# Predict the splitting at X: from Ge to GaAs

**Question.** Spinless electrons in Ge have twofold levels at X. How does the lowest pair respond when the two atoms of the cell are made different, exchanged, changed together or displaced?

## Why the pairs exist

Ge has the diamond structure. With cubic edge $a$, put its atoms at $\pm\boldsymbol\tau$, $\boldsymbol\tau=\frac a8(1,1,1)$, plus fcc translations, and take $\mathbf k=\frac{2\pi}a(0,0,1)$.

Let $\{R|\mathbf t\}\psi(\mathbf r)=\psi(R^{-1}(\mathbf r-\mathbf t))$, so that a lattice translation $\mathbf n$ gives $e^{-i\mathbf k\cdot\mathbf n}$. Then $D(R)=e^{i\mathbf k\cdot\mathbf t}\{R|\mathbf t\}$ obeys

$$D(R_1)D(R_2)=e^{-i\mathbf g_1\cdot\mathbf t_2}D(R_1R_2),\qquad \mathbf g_1=R_1^{-1}\mathbf k-\mathbf k .$$

Take inversion $P=\{I|0\}$ and the rotation $Q=\{C_{2x}|\frac a4(0,1,1)\}$ about an axis through the atom at $+\boldsymbol\tau$.

**Pause: do they commute at X?** For $PQ$, $\mathbf g_P=-2\mathbf k$ gives the factor $e^{i\pi}=-1$. For $QP$, $\mathbf t_P=0$ gives $+1$. Hence $PQ=-QP$.

$Q$ therefore turns a state of parity $p$ into one of parity $-p$, and every irrep has even dimension. The waves $e^{\pm ikz}$, $k=2\pi/a$, carry a representation of dimension 2, which must be irreducible. For this factor system $\sum d^2=16$, the order of the little co-group $D_{4h}$. So there are four irreps, X₁ to X₄, all two-dimensional.

## The response formula

Model the lowest pair by the two waves $e^{\pm ikz}$. Let $v_1,v_2$ be the real Fourier coefficients, at $G=2k$, of rigid atomic potentials at $+\boldsymbol\tau,-\boldsymbol\tau$. Define $V_S=v_1+v_2$ and $V_A=v_1-v_2$. The coupling is

$$V_G=v_1e^{-i\pi/2}+v_2e^{i\pi/2}=-iV_A,\qquad H=\begin{pmatrix}E_0&-iV_A\\ iV_A&E_0\end{pmatrix}.$$

In this basis $Q=\begin{pmatrix}0&-i\\ i&0\end{pmatrix}$. Name the $Q=+1$ state X₁ and the $Q=-1$ state X₃:

$$\Delta=E(X_1)-E(X_3)=2V_A .$$

The density of X₁ peaks on the planes of atom 1, that of X₃ on the planes of atom 2.

Each state has its greatest density on one atom's planes and none on the other's, so the two states sample different atoms. The curves show the densities of X₁ and X₃ along $z$ over one period $a/2$, each divided by its mean, with the undisplaced atomic planes marked at $z=\pm a/8$.

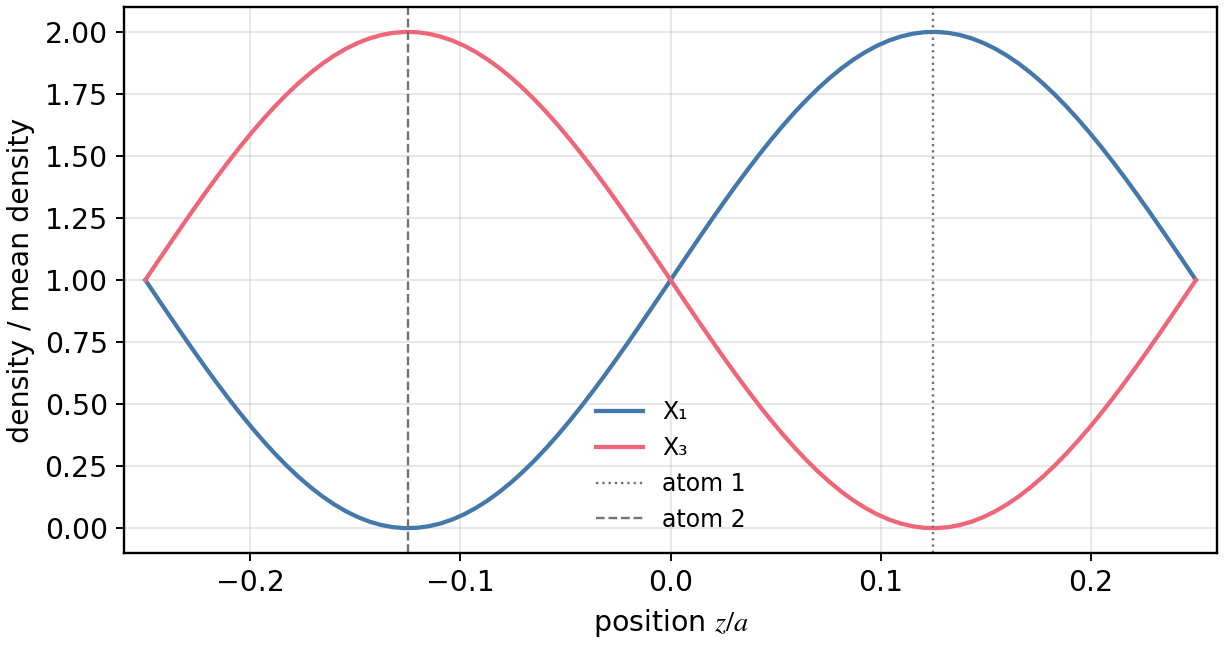

## Four changes

Assumed model values are $V_A=$ 0.8 eV for GaAs (Ga at $+\boldsymbol\tau$) and $V_S=$ 0.5 eV for both crystals.

**1. Replace Ge by GaAs. Does the pair split?**
*Reasoning:* $P$ is lost, and with it the pairing. Since $v_1>v_2$, the state on the Ga planes lies higher.
*Calculation:* $\Delta$ goes from 0 to 1.60 eV.

**2. Exchange Ga and As, keeping the axis of $Q$ fixed. Does the gap change?**
*Reasoning:* $V_A$ changes sign, so the levels trade labels at equal separation.
*Calculation:* $\Delta=$ −1.60 eV.

**3. Double $V_S$ in GaAs at fixed $V_A$. Larger splitting?**
*Reasoning:* $v_1$ and $v_2$ rise equally, and their effects cancel in $V_G$.
*Calculation:* $\Delta$ stays at 1.60 eV.

**4. In Ge, move the atoms to $\pm(\boldsymbol\tau+\frac\delta2\hat{\mathbf z})$, with assumed $\delta/a=$ 0.01. The atoms are still identical: does the pair survive?**
*Reasoning:* $P$ survives but $Q$ is lost, so the pairing is no longer enforced. The even state, with density $\propto\cos^2kz$, peaks at $z=0$. The atomic planes nearest to it move away, and $V_S>0$ is repulsive there, so the even level falls.
*Calculation:* now $G\tau_z=\frac\pi2+\frac{2\pi\delta}a$, and

$$E_{\rm even}-E_{\rm odd}=-2V_S\sin\frac{2\pi\delta}a ,$$

which is −62.8 meV. Reversing $\delta$ reverses the order of the levels.